## Cu islands on ZnO: what moves the size at which one layer becomes two?

I model Cu islands on the basal plane of ZnO as squares, either one or two layers high. My parameters are all assumed: copper surface energy $\gamma$ = 1.8 J/m², work of adhesion $W$ = 3.5 J/m², and step energy $k$ = 1.0 eV/nm for the edge of each layer. Above some side $L_c$, a monolayer island should lower its energy by becoming a bilayer of equal volume.

How does $L_c$ respond if I change one thing at a time?

1. The step energy $k$ rises by 20 %.
2. The adhesion $W$ rises or falls by 0.05 J/m², or rises by 0.12 J/m².
3. An adsorbate on the copper top faces lowers $\gamma$ by 0.04 J/m², while the bare-oxide energy, the interface energy and $k$ stay fixed.
4. The two edges of a bilayer, where they coincide, cost 10 % less than two separate edges.

And what would each change do to an island that has a side of 8 nm as a monolayer?

---

## Answer

**Changes 1 and 3 raise $L_c$, and change 4 lowers it. In change 2, stronger adhesion raises $L_c$ and weaker adhesion lowers it; the largest increase removes the transformation altogether.**

### The energy balance

Let $\gamma_s$ be the surface energy of the bare oxide and $\gamma_i$ the interface energy. The work of adhesion is $W=\gamma+\gamma_s-\gamma_i$. Covering unit area of oxide with metal therefore costs

$$D=\gamma+\gamma_i-\gamma_s=2\gamma-W .$$

I take $\gamma$, $\gamma_i$ and the layer thickness to be the same for both island heights. Strain energy is taken to be equal per atom in both, so it cancels at equal volume.

A monolayer of side $L$ has area $L^2$ and edge length $4L$. The bilayer has footprint $L^2/2$, hence side $L/\sqrt2$, and two layer edges around it:

$$E_1=DL^2+4kL,\qquad E_2=\frac{DL^2}{2}+2k\cdot\frac{4L}{\sqrt2}.$$

The difference is

$$\Delta E=E_2-E_1=-\frac{D L^2}{2}+4(\sqrt2-1)\,kL .$$

For $D>0$ this is negative once

$$L>L_c=\frac{8(\sqrt2-1)\,k}{D}.$$

With your parameters, $D$ = 0.100 J/m² and $L_c$ = 5.31 nm.

**Could a partly filled second layer do better?** Let the lower layer have area $A$ and the upper one $L^2-A$, with $L^2/2\le A\le L^2$. Then

$$E(A)=DA+4k\left(\sqrt A+\sqrt{L^2-A}\right),$$

and for $A<L^2$

$$E''(A)=-k\left[A^{-3/2}+(L^2-A)^{-3/2}\right]<0 .$$

A concave function has its minimum at an end of the interval. The lowest energy thus belongs to the full monolayer or the full bilayer, and comparing these two is enough.

### Reasoning first

Going to two layers uncovers oxide, which gains energy in proportion to $L^2$. It also lengthens the total layer edge, which costs energy in proportion to $L$. Raising the edge cost or shrinking the area gain pushes $L_c$ up.

1. **Higher $k$:** the extra edge costs more, so $L_c$ rises. Since $L_c\propto k$, it rises by the same percentage.
2. **Stronger adhesion:** covered oxide is penalised less, so uncovering it gains less and $L_c$ rises. Weaker adhesion does the reverse. The response is amplified because $D$ is a small difference between two larger energies:

$$\frac{d\ln L_c}{d\ln W}=\frac{W}{D},$$

which is 35 here.

3. **Lower $\gamma$:** a metal top face costs less, so a wide, flat island is penalised less and $L_c$ rises.
4. **Cheaper bilayer edge:** the discount goes to the bilayer alone, so $L_c$ falls.

### Then the calculation

**Change 1.** Raising $k$ by 20 % gives $L_c$ = 6.37 nm.

**Change 2.** If $W$ changes by $\Delta W<D$, then $D$ becomes $D-\Delta W$ and

$$\frac{L_c'}{L_c}=\frac{D}{D-\Delta W}.$$

For the increase of 0.05 J/m² the factor is 2; for the equal decrease it is 0.667. The response is not symmetric, because $D$ stands in the denominator. The linear estimate $1+\Delta W/D$ would give 1.50 for the increase, so use the full ratio.

The increase of 0.12 J/m² makes $D$ negative. Both terms of $\Delta E$ are then positive for every $L>0$. There is no critical size, and the monolayer has the lower energy at every size.

**Change 3.** It is tempting to lower $\gamma$ in $2\gamma-W$ and leave $W$ alone. But $W$ contains $\gamma$ too. With $\gamma_s$ and $\gamma_i$ fixed, lowering $\gamma$ by $\delta$ also lowers $W$ by $\delta$, so

$$D'=2(\gamma-\delta)-(W-\delta)=D-\delta .$$

This gives $L_c$ = 8.85 nm. Holding $W$ fixed would subtract $2\delta$ and give 26.5 nm. That answers a different question, in which $\gamma_s-\gamma_i$ rises by $\delta$ at the same time.

**Change 4.** Let the bilayer edge cost $2k(1-\eta)$ per length. The balance becomes

$$L_c'=\frac{8k\left[\sqrt2(1-\eta)-1\right]}{D},\qquad \frac{L_c'-L_c}{L_c}=-(2+\sqrt2)\,\eta ,$$

valid for $\eta<1-1/\sqrt2$. The discount applies to the whole bilayer edge, while $L_c$ depends on the smaller difference between the two edge costs. Your 10 % discount therefore lowers $L_c$ by 34.1 %.

### Your test island

The last column gives the shape of lower energy for the volume of a monolayer with side 8 nm.

| Change | $D$ (J/m²) | $L_c$ (nm) | Preferred shape |
|---|---:|---:|---|
| None | 0.100 | 5.31 | bilayer |
| $k$ up by 20 % | 0.100 | 6.37 | bilayer |
| $W$ up by 0.05 J/m² | 0.0500 | 10.6 | monolayer |
| $W$ down by 0.05 J/m² | 0.150 | 3.54 | bilayer |
| $W$ up by 0.12 J/m² | −0.0200 | none | monolayer |
| $\gamma$ down by 0.04 J/m² | 0.0600 | 8.85 | monolayer |
| Bilayer edge 10 % cheaper | 0.100 | 3.50 | bilayer |

The energies show the reversal directly. For this island, $\Delta E$ is −6.72 eV before any change. Raising $W$ by 0.05 J/m² adds $\Delta W\,L^2/2$ and brings it to 3.27 eV, so the preferred shape switches from bilayer to monolayer.

Stronger adhesion is compared with the starting value in the plot of $\Delta E$ against the monolayer side $L$, for $W$ = 3.5, 3.55 and 3.62 J/m², with $\gamma$ = 1.8 J/m² and $k$ = 1.0 eV/nm held fixed. The first two curves fall through zero at $L_c$ = 5.31 and 10.6 nm, on either side of the test island. The third only rises, so a bilayer never becomes favourable.

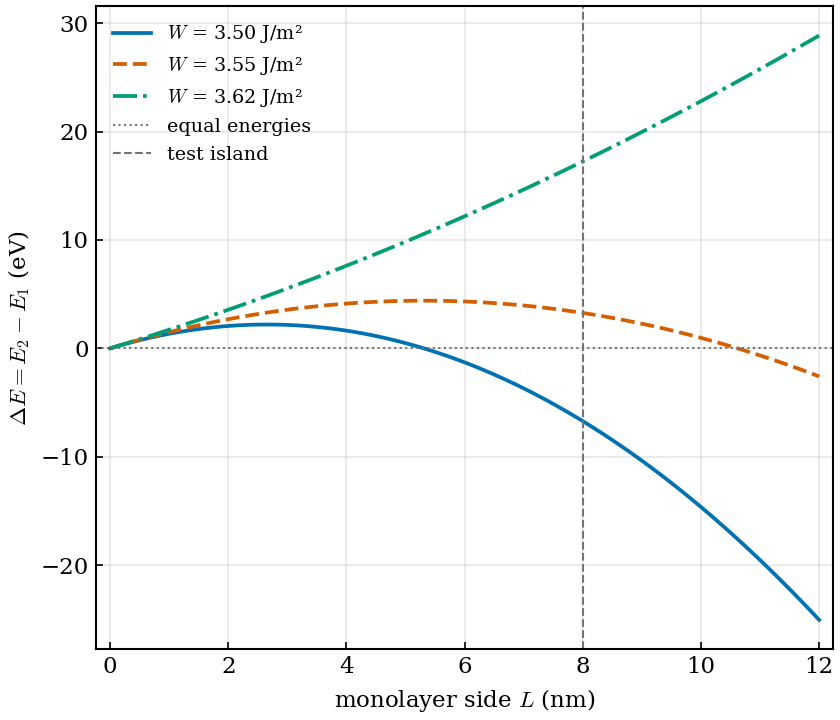

These lengths and energies are results of the model with your assumed $\gamma$, $W$ and $k$.